# How trapping dilutes the isotope effect of an aminosilane on SiOH and SiOD

**Question.** In the silicon half-cycle of an oxide ALD process, an aminosilane is dosed at 250 °C onto two surfaces that are alike except that one carries SiOH and the other SiOD. Let $Q$ be the initial reaction rate on SiOH divided by that on SiOD. Predict the sign and size of the change in $Q$ when (1) the proton-transfer barrier is raised, (2) the trapped molecule is bound more strongly, (3) the temperature is changed, (4) the pressure is raised, and (5) the deuteration is incomplete.

## The ratio of initial rates

**Student:** If the reaction moves a proton from the surface to the amino group, why isn't $Q$ the ratio of the two proton-transfer rate constants?

**Lecturer:** Because in our model the molecule is first trapped as an adduct, and it can leave again. With L standing for H or D, the scheme is

$$\mathrm{SiOL}+\mathrm{R_2NSiH_3(g)}\;\underset{b}{\overset{a}{\rightleftharpoons}}\;\text{adduct}\;\xrightarrow{\;k_L\;}\;\mathrm{SiOSiH_3}+\mathrm{R_2NL(g)}.$$

Here $a$ is the trapping rate per free site, $b$ is the desorption rate constant of the adduct, and $k_L$ is the rate constant of proton transfer. We take the sites to be identical and independent, the pressure to be constant from $t=0$, and the last step to be irreversible. We exclude isotope exchange and give $a$ and $b$ the same values on both surfaces. The isotope then enters through $k_L$ alone, with the intrinsic ratio $q=k_H/k_D>1$.

An adduct survives for a time $t$ with probability $e^{-(b+k_L)t}$, so the probability that it reacts before it leaves is

$$s_L=\int_0^\infty k_L\,e^{-(b+k_L)t}\,dt=\frac{k_L}{b+k_L}.\tag{1}$$

**Student:** At $t=0$ there are no adducts, so both rates are zero. What do you mean by an initial rate?

**Lecturer:** I mean the rate after the adduct population has settled and before the sites are used up. The fractions $f$ of free sites and $\theta$ of sites holding an adduct obey

$$\dot f=-af+b\theta,\qquad \dot\theta=af-(b+k_L)\theta .$$

With $f(0)=1$ and $\theta(0)=0$, the reaction rate per site is

$$k_L\theta(t)=\frac{a k_L}{\lambda_2-\lambda_1}\left(e^{-\lambda_1t}-e^{-\lambda_2t}\right),\tag{2}$$

where $\lambda_1<\lambda_2$ are the roots of $\lambda^2-(a+b+k_L)\lambda+ak_L=0$.

Now add the premise of dilute adducts, $a\ll b+k_D$. To leading order $\lambda_2=b+k_L$ and $\lambda_1=as_L$. In the window $1/\lambda_2\ll t\ll1/\lambda_1$, Eq. (2) has a plateau at $r_L=as_L$, which we call the initial rate. Dividing the two plateaus, and writing $s$ for $s_H$, gives

$$Q=\frac{s_H}{s_D}=q\,\frac{b+k_D}{b+k_H}=q(1-s)+s=q-(q-1)s.\tag{3}$$

**Student:** You picked the probability on SiOH. Could I insert the one on SiOD?

**Lecturer:** Not in Eq. (3). In terms of $s_D$ the same ratio reads $Q=q/[1+(q-1)s_D]$.

**Student:** Equation (3) gives $Q\to1$ as $s\to1$, yet the deuteron still transfers $q$ times more slowly. Where has that difference gone?

**Lecturer:** It has gone into the lifetime of the adduct. If nothing desorbs, the deuterated adduct lives $q$ times longer and is $q$ times more abundant on the plateau, so both surfaces react at the trapping rate $a$. Slow transfer lowers the rate to the extent that it lets molecules escape. To show this, rewrite Eq. (3) as

$$Q-1=(q-1)(1-s),\qquad 1-s=\frac{z}{1+z},\qquad z=\frac{b}{k_H}.\tag{4}$$

Call $Q-1$ the excess and $z$ the escape odds. The observed excess is the intrinsic excess times the escape probability on SiOH.

## A reference case

**Student:** How do we get sizes out of this without values for the rate constants?

**Lecturer:** We assume a model system, and every number below belongs to that model. Take Arrhenius forms with temperature-independent prefactors, and barrierless trapping from an ideal gas of pressure $p$ and molecular mass $m$ onto a constant capture area $\sigma$ per site:

$$b=\nu_b e^{-E_b/k_BT},\qquad k_H=\nu_k e^{-E_H/k_BT},\qquad q=e^{\Delta/k_BT},\qquad a=\frac{\sigma p}{\sqrt{2\pi m k_BT}}.$$

Both $E_b$ and $E_H$ are measured from the adduct level. The deuteron has the same prefactor as the proton and a barrier higher by $\Delta$. The assumed parameters are these:

| Parameter | Assumed value |
|---|---|
| Desorption prefactor $\nu_b$ | 1 × 10¹⁵ s⁻¹ |
| Binding energy $E_b$ | 1.0 eV |
| Transfer prefactor $\nu_k$ | 1 × 10¹² s⁻¹ |
| Transfer barrier $E_H$ | 0.7 eV |
| Extra barrier for deuterium $\Delta$ | 60 meV |
| Capture area $\sigma$ | 0.01 nm² |
| Molecular mass $m$ | 130 amu |

At 250 °C and a pressure of 1 Pa we find $a$ = 101 s⁻¹, $b$ = 2.33 × 10⁵ s⁻¹ and $k_H$ = 1.81 × 10⁵ s⁻¹. Hence $q$ = 3.78, $z$ = 1.29 and $s$ = 0.437, and Eq. (3) gives $Q$ = 2.57.

**Student:** Is the dilute premise satisfied?

**Lecturer:** The ratio $a/(b+k_D)$ is 3.61 × 10⁻⁴, and it stays below 1/100 for the energy shifts and the two temperature steps that follow. As a check, evaluate the full Eq. (2) at $t=10/(b+k_D)$. The two rates then stand in the ratio 2.566, against 2.568 from Eq. (3).

## Change 1: a higher transfer barrier

**Student:** Suppose a different amino group raises the barrier by $\delta$ = 0.1 eV for both isotopes, with $E_b$ and the prefactors unchanged. Since $q$ stays the same, why should $Q$ move?

**Lecturer:** Because slower transfer gives desorption more time to win. The escape odds grow by $e^{\delta/k_BT}$ = 9.19. The escape probability starts between one half and three fifths and ends above nine tenths, so the excess must grow by more than half. It cannot grow by more than the factor $1/(1-s)$ = 1.78, at which $Q$ would reach $q$.

The calculation gives $s$ = 0.0779 and $Q$ = 3.57, so the excess is multiplied by 1.64. The rate on SiOH falls to 0.178 of its reference value.

## Change 2: a more strongly bound adduct

**Student:** Go back to the reference case and raise $E_b$ by the same $\delta$, with $E_H$ fixed. More molecules now get as far as the proton transfer. Shouldn't the isotope show more strongly?

**Lecturer:** It shows less strongly, because the two probabilities in Eq. (1) are both pushed toward one. The escape odds are divided by 9.19, which brings them to about 1/7. The escape probability is then about 1/8, so roughly a fifth of the excess should remain.

The calculation gives $s$ = 0.877 and $Q$ = 1.34, which leaves 0.218 of the excess. The rate on SiOH rises by a factor of 2.01. Changes 1 and 2 lie on one straight line, $Q=q-(q-1)r_H/a$: at fixed $q$ and $a$, a faster surface has a smaller isotope effect.

**Student:** By holding $E_H$ fixed you lowered the transition state together with the adduct. What if the well deepens and the transition state stays put?

**Lecturer:** Then $E_b$ and $E_H$ both rise by $\delta$, and $b$, $k_H$ and $k_D$ all fall by the same factor. The odds are

$$z=\frac{\nu_b}{\nu_k}\,e^{-G/k_BT},\qquad G=E_b-E_H,\tag{5}$$

so the well depth enters through $G$, the depth of the transition state below the gas level. With $G$ fixed at 0.30 eV, neither $Q$ nor the initial rates change. The adducts live 9.19 times longer and divide between the two exits as before.

## Change 3: the temperature

**Student:** Since $q=e^{\Delta/k_BT}$ falls on heating, doesn't $Q$ have to fall too?

**Lecturer:** That is one factor of Eq. (4). Our $G$ is positive, so heating also raises the escape odds, and the two factors compete. We have $d\ln q/dT=-\Delta/k_BT^2$ and, from Eq. (5), $d\ln z/dT=G/k_BT^2$. Equation (4) gives $d\ln(1-s)/d\ln z=s$. Together these yield

$$\frac{dQ}{dT}=\frac{Q-1}{k_BT^2}\left[sG-\frac{q\Delta}{q-1}\right].\tag{6}$$

In the reference case the first term in the bracket is 131 meV and the second is 81.5 meV. The first wins, so $Q$ rises on heating. The slope is 0.00329 K⁻¹, and the tangent predicts a shift of 0.16 for a step of 50 K. Recalculating from Eq. (3) at fixed pressure gives:

| Temperature (°C) | $q$ | $s$ | $Q$ | $r_H$ relative to reference |
|---|---|---|---|---|
| 200 | 4.36 | 0.611 | 2.307 | 1.47 |
| 250 | 3.78 | 0.437 | 2.568 | 1 |
| 300 | 3.37 | 0.303 | 2.652 | 0.662 |

The rate $r_H=as$ falls on heating, because both $a\propto T^{-1/2}$ and $s$ fall.

**Student:** The gain on heating is 0.084, less than your tangent, and the loss on cooling is 0.26, more than your tangent. Does the rise stop somewhere?

**Lecturer:** It does. With rising temperature $s$ falls and $q/(q-1)$ grows, so the bracket in Eq. (6) decreases steadily and can change sign at most once. It vanishes at 308 °C, where $Q$ has its maximum of 2.653. Above that temperature the fall of $q$ wins. In a model with $G\le0$ the bracket is negative throughout, and $Q$ falls on heating as you expected.

Compare the intrinsic ratio $q$ with the dilute-limit $Q$ of Eq. (3), plotted against temperature for the reference case and with either $E_H$ or $E_b$ alone raised by 0.1 eV, always at $\Delta$ = 60 meV. The reference curve climbs toward the falling $q$, passes its broad maximum at 308 °C and then follows $q$ down. With the higher barrier most molecules already escape and $Q$ falls throughout the range shown, whereas with the stronger binding it is still rising at the hot end.

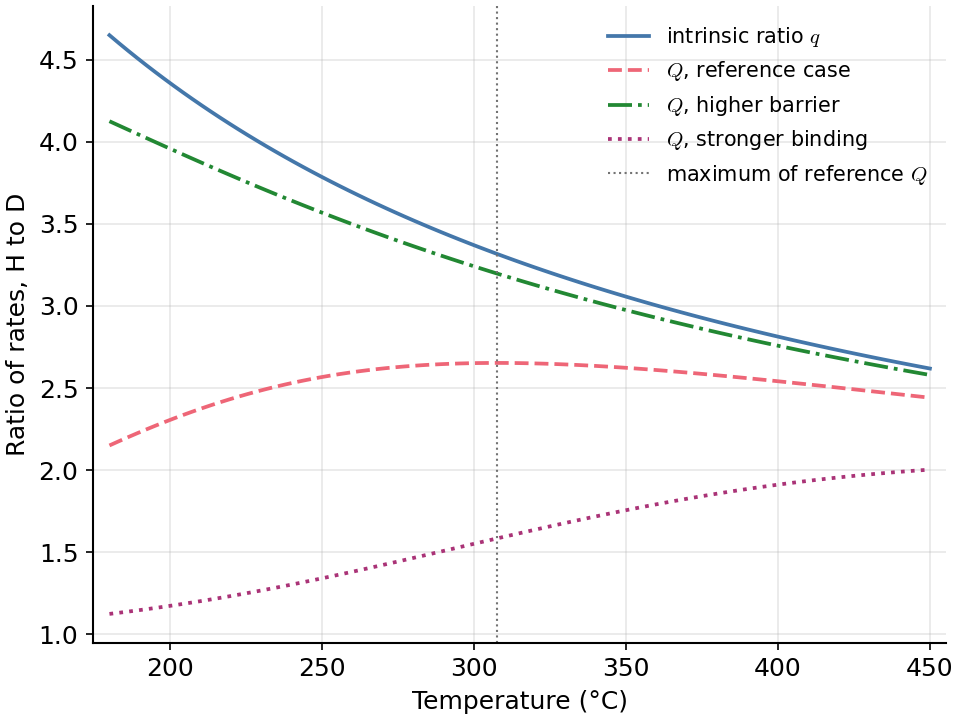

## Change 4: the pressure

**Student:** The trapping rate cancelled in Eq. (3). Does that make the pressure irrelevant?

**Lecturer:** It does while the adducts are dilute. Beyond that range Eq. (2) need not have a plateau, so we compare the mean times $\tau_L$ that a site takes to react. A site needs on average $1/s_L$ trapping events. Each involves a mean wait of $1/a$ while the site is empty and a mean stay of $1/(b+k_L)$, so

$$\tau_L=\frac{1}{s_L}\left(\frac1a+\frac{1}{b+k_L}\right)=\frac{1}{as_L}+\frac{1}{k_L}.$$

The first term is the total time spent empty, and its D-to-H ratio is the $Q$ of Eq. (3). The second is the total time spent occupied, and its ratio is $q$. Higher pressure shortens the first term and leaves the second alone, so it must move the ratio $Q_\tau=\tau_D/\tau_H$ up toward $q$.

On SiOH the occupied share of the time is $a/(a+b+k_H)$. If $p^*$ is the pressure at which $a=b+k_H$, then

$$Q_\tau=Q+(q-Q)\,\frac{p}{p+p^*}.\tag{7}$$

This reduces to Eq. (3) for $p\ll p^*$.

**Student:** So how much does a tenfold pressure buy me?

**Lecturer:** In the reference case $p^*$ = 4090 Pa, so even the tenfold pressure is below $p^*/100$. We should expect nearly ten times the speed and nearly the same ratio. The calculation shortens $\tau_H$ by a factor of 9.98 and raises $Q_\tau$ by 0.0027. To recover half the gap between $Q$ and $q$ you need $p=p^*$, where $Q_\tau$ = 3.18.

## Change 5: incomplete deuteration

**Student:** Suppose a fraction $x$ = 0.2 of the sites on the deuterated sample is still SiOH. Do I lose that same fraction of the excess?

**Lecturer:** You lose more, because the SiOH sites react faster and carry more than their numerical share of the initial rate. For independent sites that rate is $xr_H+(1-x)r_D$, and the share carried by SiOH is

$$w=\frac{xQ}{1+x(Q-1)}>x.$$

The ratio between the pure SiOH surface and the mixed one is

$$Q_x=\frac{r_H}{xr_H+(1-x)r_D}=\frac{Q}{1+x(Q-1)},\qquad Q_x-1=(1-w)(Q-1).\tag{8}$$

The fraction of the excess lost is therefore $w$, here 0.391, and the ratio falls from 2.57 to 1.95.

## Reading a single ratio

**Student:** With full deuteration and dilute adducts, what can I conclude from one value of $Q$?

**Lecturer:** You obtain a lower bound on $q$, since $0<s<1$ in Eq. (3) implies $1<Q<q$. If you took $Q$ for the intrinsic ratio, you would infer a barrier difference of $k_BT\ln Q$. That is 42.5 meV in the reference case and 13.3 meV for the more strongly bound adduct at fixed $E_H$, although $\Delta$ is 60 meV in both. A ratio near one is thus compatible with a strongly isotope-sensitive proton transfer, provided that nearly every trapped molecule reacts.